# Appendix: Ladder operators under a unitary change of one-particle basis

## A.1 Premises and conventions

The particles are identical bosons ($\zeta=+1$) or fermions ($\zeta=-1$). Both cases are covered by the bracket

$$[A,B]_\zeta=AB-\zeta BA ,$$

a commutator for bosons and an anticommutator for fermions. The one-particle space $\mathcal H$ has finite dimension $M$ and an orthonormal basis $\phi_1,\dots,\phi_M$, whose index includes spin. The inner product is antilinear in its first argument. A star denotes complex conjugation and a dagger the adjoint.

For arbitrary orbitals $f_1,\dots,f_n$ in $\mathcal H$, define the product state

$$|f_1\dots f_n\rangle=\frac{1}{\sqrt{n!}}\sum_P\zeta^P f_{P(1)}\otimes\dots\otimes f_{P(n)} , \tag{A1}$$

where $P$ runs over all permutations, and $\zeta^P$ is $1$ for even and $\zeta$ for odd ones. This state is linear in each orbital, and exchanging two orbitals multiplies it by $\zeta$. Fock space is the orthogonal direct sum of the $n$-particle spaces spanned by these states, with the normalised vacuum $|0\rangle$ for $n=0$. Operator identities are understood on finite linear combinations of product states, so it suffices to prove them on product states.

The inner product of two states (A1) is a double sum over permutations whose terms depend on the relative permutation. Each relative permutation occurs $n!$ times, which cancels the prefactors:

$$\langle f_1\dots f_n|g_1\dots g_n\rangle=\sum_P\zeta^P\prod_{i=1}^n\langle f_i|g_{P(i)}\rangle . \tag{A2}$$

This is the permanent (bosons) or determinant (fermions) of the matrix of overlaps.

## A.2 Ladder operators of an arbitrary orbital

Write $|G\rangle=|g_1\dots g_n\rangle$, and let $|G_k\rangle$ be the same state with $g_k$ omitted. The creation operator of an orbital $f$ is defined by

$$a^\dagger(f)|G\rangle=|f\,g_1\dots g_n\rangle , \tag{A3}$$

and the annihilation operator $a(f)$ is its adjoint. Neither definition refers to a basis. Since (A1) is linear in its first orbital, for complex numbers $\lambda_q$

$$a^\dagger\Big(\sum_q\lambda_q f_q\Big)=\sum_q\lambda_q\,a^\dagger(f_q),\qquad a\Big(\sum_q\lambda_q f_q\Big)=\sum_q\lambda_q^*\,a(f_q), \tag{A4}$$

the second relation being the adjoint of the first.

To find the action of $a(f)$, expand the permanent or determinant (A2) along its first row:

$$\langle f_2\dots f_n|a(f)|G\rangle=\langle f f_2\dots f_n|G\rangle=\sum_{k=1}^n\zeta^{k-1}\langle f|g_k\rangle\langle f_2\dots f_n|G_k\rangle .$$

The states $|f_2\dots f_n\rangle$ span the $(n-1)$-particle space, and the vacuum is orthogonal to every state (A3). Hence

$$a(f)|G\rangle=\sum_{k=1}^n\zeta^{k-1}\langle f|g_k\rangle\,|G_k\rangle,\qquad a(f)|0\rangle=0 . \tag{A5}$$

Apply (A5) to $a^\dagger(g)|G\rangle$. The first term removes $g$. In each remaining term $g_k$ stands one place further to the right than in $|G\rangle$, which gives one more factor $\zeta$:

$$a(f)\,a^\dagger(g)|G\rangle=\langle f|g\rangle|G\rangle+\zeta\,a^\dagger(g)\,a(f)|G\rangle .$$

Furthermore, $a^\dagger(f)a^\dagger(g)|G\rangle$ and $a^\dagger(g)a^\dagger(f)|G\rangle$ differ by one exchange, hence by a factor $\zeta$. These two facts and the adjoint of the second give

$$[a(f),a^\dagger(g)]_\zeta=\langle f|g\rangle,\qquad [a^\dagger(f),a^\dagger(g)]_\zeta=[a(f),a(g)]_\zeta=0 . \tag{A6}$$

For the orthonormal basis, with $a_p^\dagger=a^\dagger(\phi_p)$ and $a_p=a(\phi_p)$, these are the canonical relations

$$[a_p,a_q^\dagger]_\zeta=\delta_{pq},\qquad [a_p^\dagger,a_q^\dagger]_\zeta=[a_p,a_q]_\zeta=0 . \tag{A7}$$

## A.3 One-body operators

Let $\hat h$ be a linear operator on $\mathcal H$ with matrix $h_{pq}=\langle\phi_p|\hat h\phi_q\rangle$. The corresponding one-body operator acts on each particle in turn:

$$\hat H|G\rangle=\sum_{k=1}^n|g_1\dots(\hat h g_k)\dots g_n\rangle . \tag{A8}$$

Completeness of the basis gives $\sum_{pq}\phi_p h_{pq}\langle\phi_q|g_k\rangle=\hat h g_k$. With (A4) and (A5), therefore,

$$\sum_{pq}h_{pq}\,a_p^\dagger a_q|G\rangle=\sum_k\zeta^{k-1}a^\dagger(\hat h g_k)|G_k\rangle .$$

Moving $\hat h g_k$ from the first place to place $k$ takes $k-1$ exchanges, which cancel $\zeta^{k-1}$ and reproduce (A8). For $\hat h=1$, (A8) multiplies the state by $n$ and defines the number operator $\hat N$. Thus

$$\hat H=\sum_{pq}h_{pq}\,a_p^\dagger a_q,\qquad \hat N=\sum_p a_p^\dagger a_p . \tag{A9}$$

For any matrix $C$, (A7) and $a_p|0\rangle=0$ give

$$\langle0|a_r\Big(\sum_{pq}C_{pq}\,a_p^\dagger a_q\Big)a_s^\dagger|0\rangle=C_{rs} . \tag{A10}$$

Two such bilinear operators are consequently equal if and only if their coefficient matrices are equal.

## A.4 Change of basis

### Transformation law

Let $U$ be any complex $M\times M$ matrix, and define new orbitals

$$\phi'_p=\sum_q\phi_q\,U_{qp} . \tag{A11}$$

Column $p$ of $U$ holds the coefficients of $\phi'_p$. The new ladder operators are $a'^\dagger_p=a^\dagger(\phi'_p)$ and $a'_p=a(\phi'_p)$, and (A4) yields

$$\boxed{\;a'^\dagger_p=\sum_q a_q^\dagger\,U_{qp},\qquad a'_p=\sum_q U_{qp}^*\,a_q\;} \tag{A12}$$

Creation operators transform like the orbitals, and annihilation operators with the complex-conjugate coefficients. Each $a'_p$ annihilates the same vacuum $|0\rangle$. These statements hold whether or not $U$ is unitary.

### Canonical relations

The bracket is bilinear. By (A7), the bracket of two primed creation operators, or of two primed annihilation operators, therefore vanishes for every $U$. The mixed bracket is

$$[a'_p,a'^\dagger_q]_\zeta=\sum_{rs}U_{rp}^*U_{sq}\,[a_r,a_s^\dagger]_\zeta=\sum_rU_{rp}^*U_{rq}=(U^\dagger U)_{pq} . \tag{A13}$$

By (A6), $\Lambda=U^\dagger U$ is the overlap matrix of the new orbitals. The primed operators are canonical if and only if $U^\dagger U=1$. Because $U$ is square and finite, this condition gives $|\det U|^2=1$, so that $U$ is invertible, $U^{-1}=U^\dagger$ and $UU^\dagger=1$. The same argument leads from $UU^\dagger=1$ back to $U^\dagger U=1$. Either condition is thus equivalent to unitarity.

For unitary $U$, multiply the two relations (A12) by $U_{rp}^*$ and $U_{rp}$ respectively and sum over $p$. This gives the inverse transformation

$$a_r^\dagger=\sum_p a'^\dagger_p\,U_{rp}^*,\qquad a_r=\sum_pU_{rp}\,a'_p . \tag{A14}$$

### Number operator

For arbitrary $U$, (A12) gives

$$\sum_p a'^\dagger_p a'_p=\sum_{rs}\Big(\sum_pU_{rp}U_{sp}^*\Big)a_r^\dagger a_s=\sum_{rs}(UU^\dagger)_{rs}\,a_r^\dagger a_s . \tag{A15}$$

By (A10), this equals $\hat N$ if and only if $UU^\dagger=1$.

### One-body Hamiltonian

Inserting (A11) on both sides of the matrix element gives

$$h'_{pq}=\langle\phi'_p|\hat h\phi'_q\rangle=\sum_{rs}U_{rp}^*\,h_{rs}\,U_{sq},\qquad\text{that is,}\qquad h'=U^\dagger hU . \tag{A16}$$

The bilinear operator built from the primed matrix and the primed ladder operators is then

$$\sum_{pq}h'_{pq}\,a'^\dagger_p a'_q=\sum_{rs}(Uh'U^\dagger)_{rs}\,a_r^\dagger a_s=\sum_{rs}(UU^\dagger h\,UU^\dagger)_{rs}\,a_r^\dagger a_s . \tag{A17}$$

For unitary $U$ this is $\hat H$. Conversely, if it is $\hat H$ for every $\hat h$, the choice $h=1$ and (A10) give $(UU^\dagger)^2=1$. The Hermitian matrix $UU^\dagger$ has no negative eigenvalues, so all its eigenvalues are $1$ and $UU^\dagger=1$.

### Result

For bosons or fermions with a finite orthonormal one-particle basis, a square matrix $U$ and the operators (A12), the following statements are equivalent:

1. $U$ is unitary.
2. The primed operators obey the canonical relations (A7).
3. $\hat N=\sum_p a'^\dagger_p a'_p$.
4. $\hat H=\sum_{pq}h'_{pq}\,a'^\dagger_p a'_q$, with $h'=U^\dagger hU$, for every $\hat h$.

For an invertible $U$ that need not be unitary, $\Lambda^{-1}=U^{-1}(U^\dagger)^{-1}$. It follows that $U\Lambda^{-1}U^\dagger=1$ and $U\Lambda^{-1}h'\Lambda^{-1}U^\dagger=h$, and the substitution made in (A17) gives

$$\hat N=\sum_{pq}(\Lambda^{-1})_{pq}\,a'^\dagger_p a'_q,\qquad \hat H=\sum_{pq}(\Lambda^{-1}h'\Lambda^{-1})_{pq}\,a'^\dagger_p a'_q . \tag{A18}$$

## A.5 Illustration: minimal-basis H₂

### Model

Two protons $A$ and $B$ are fixed at a separation $R=\rho a_0$. Lengths are in Bohr radii $a_0$ and energies in hartrees $E_\mathrm h$. The assumed basis consists of the hydrogen 1s functions $\chi_A=e^{-r_A}/\sqrt\pi$ and $\chi_B=e^{-r_B}/\sqrt\pi$, where $r_A$ and $r_B$ are the distances from the protons. With spin $\sigma=\uparrow,\downarrow$, we have $M=4$ and $\zeta=-1$. Every matrix below acts identically on both spins and is written as a $2\times2$ block. The operator studied is the one-body part of the electronic Hamiltonian,

$$\hat h=-\tfrac12\nabla^2-\frac1{r_A}-\frac1{r_B},$$

projected onto this basis.

In the coordinates $\mu=(r_A+r_B)/\rho\ge1$ and $\nu=(r_A-r_B)/\rho\in[-1,1]$, the volume element integrated over the azimuth is $(\pi\rho^3/4)(\mu^2-\nu^2)\,d\mu\,d\nu$. The required integrals are

$$S=\langle\chi_A|\chi_B\rangle=\frac{\rho^3}{4}\iint(\mu^2-\nu^2)\,e^{-\rho\mu}\,d\mu\,d\nu=e^{-\rho}\Big(1+\rho+\frac{\rho^2}{3}\Big),$$

$$J=\langle\chi_A|r_B^{-1}|\chi_A\rangle=\frac{\rho^2}{2}\iint(\mu+\nu)\,e^{-\rho(\mu+\nu)}\,d\mu\,d\nu=\frac1\rho-e^{-2\rho}\Big(1+\frac1\rho\Big),$$

$$K=\langle\chi_B|r_B^{-1}|\chi_A\rangle=\frac{\rho^2}{2}\iint(\mu+\nu)\,e^{-\rho\mu}\,d\mu\,d\nu=e^{-\rho}(1+\rho).$$

Since $(-\tfrac12\nabla^2-1/r_A)\chi_A=-\tfrac12\chi_A$, and likewise for $B$, the overlap and Hamiltonian matrices of the 1s functions are

$$s=\begin{pmatrix}1&S\\S&1\end{pmatrix},\qquad h^\chi=-\frac12\,s-\begin{pmatrix}J&K\\K&J\end{pmatrix}.$$

### Orthogonalised sites

The two normalised 1s functions are positive and linearly independent, so $0<S<1$. Define the site orbitals $\psi_1=c\chi_A+d\chi_B$ and $\psi_2=d\chi_A+c\chi_B$ through

$$X=s^{-1/2}=\begin{pmatrix}c&d\\d&c\end{pmatrix},\qquad c,\,d=\frac12\left(\frac1{\sqrt{1+S}}\pm\frac1{\sqrt{1-S}}\right),$$

with the upper sign for $c$. They are orthonormal because $XsX=1$, and they serve as the unprimed basis. Symmetric $2\times2$ matrices with equal diagonal entries commute, so

$$h=Xh^\chi X=s^{-1}h^\chi=\begin{pmatrix}\varepsilon&-t\\-t&\varepsilon\end{pmatrix},\qquad \varepsilon=-\frac12-\frac{J-SK}{1-S^2},\qquad t=\frac{K-SJ}{1-S^2}.$$

### Bonding and antibonding orbitals

The unitary matrix

$$U=\frac1{\sqrt2}\begin{pmatrix}1&1\\1&-1\end{pmatrix}$$

produces the bonding ($+$) and antibonding ($-$) orbitals and, by (A12), their creation operators:

$$\psi_\pm=\frac{\psi_1\pm\psi_2}{\sqrt2}=\frac{\chi_A\pm\chi_B}{\sqrt{2(1\pm S)}},\qquad a_{\pm\sigma}^\dagger=\frac{a_{1\sigma}^\dagger\pm a_{2\sigma}^\dagger}{\sqrt2}.$$

These operators are canonical by (A13). Equation (A16) gives $h'=\mathrm{diag}(\varepsilon_+,\varepsilon_-)$, and (A17) gives

$$\hat H=\sum_\sigma\big(\varepsilon_+a_{+\sigma}^\dagger a_{+\sigma}+\varepsilon_-a_{-\sigma}^\dagger a_{-\sigma}\big),\qquad \varepsilon_\pm=\varepsilon\mp t=-\frac12-\frac{J\pm K}{1\pm S}.$$

At $\rho$ = 1.4, that is $R$ = 0.741 Å, the model has the following values.

| Quantity | Value (atomic units) |
|---|---|
| $S$ | 0.7529 |
| $J$ | 0.6100 |
| $K$ | 0.5918 |
| $c$ | 1.3836 |
| $d$ | -0.6283 |
| $\varepsilon$ | -0.8797 |
| $t$ | 0.3060 |
| $\varepsilon_+$ | -1.1856 |
| $\varepsilon_-$ | -0.5737 |

The bonding level lies below the antibonding level by $2t$ = 16.7 eV.

The state $|\Psi\rangle=a_{+\uparrow}^\dagger a_{+\downarrow}^\dagger|0\rangle$ contains two electrons and has the one-body energy $2\varepsilon_+$ = -2.371 $E_\mathrm h$. To evaluate the same quantities in the site basis, use (A14) and $a_{-\sigma}|\Psi\rangle=0$, which give $\langle a_{i\sigma}^\dagger a_{j\sigma}\rangle=\tfrac12$ for all $i,j\in\{1,2\}$. Then $\langle\hat N\rangle=2$ and $\langle\hat H\rangle=2\varepsilon-2t=2\varepsilon_+$, in agreement with the primed basis.

The original 1s functions are obtained from the sites by the non-unitary matrix $V=X^{-1}$, for which $V^\dagger V=VV^\dagger=s$. By (A13), the anticommutator of their operators $a_{A\sigma}$ and $a_{B\sigma}^\dagger$ is $S$ = 0.7529 instead of zero. By (A15), the sum $\sum_\sigma(a_{A\sigma}^\dagger a_{A\sigma}+a_{B\sigma}^\dagger a_{B\sigma})$ has in $|\Psi\rangle$ the expectation value $2(1+S)$ = 3.506. Inserting the inverse overlap matrix according to (A18), with $\Lambda=s$, restores the particle number 2.

The uncorrected sum $2(1+S)$ and the particle number from (A18) are compared below as functions of $\rho$, both in the two-electron state $|\Psi\rangle$. The uncorrected sum tends to 4 as the protons merge, equals 3.506 at $\rho$ = 1.4, and approaches 2 only at large separation, where the overlap vanishes and $V$ becomes unitary. With the inverse overlap matrix the result is 2 at every separation.

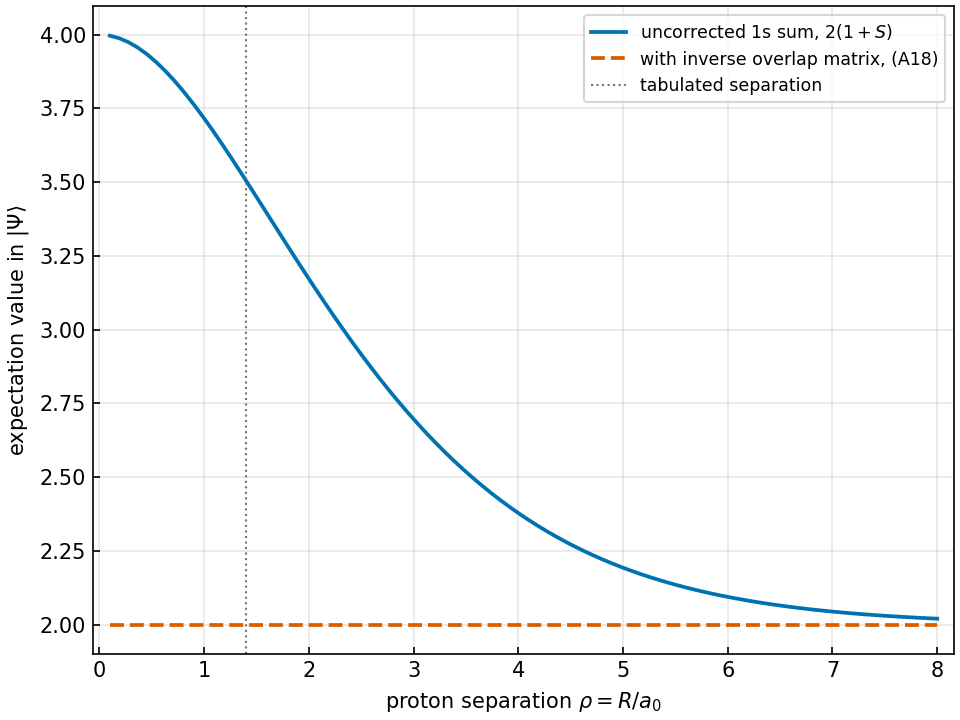

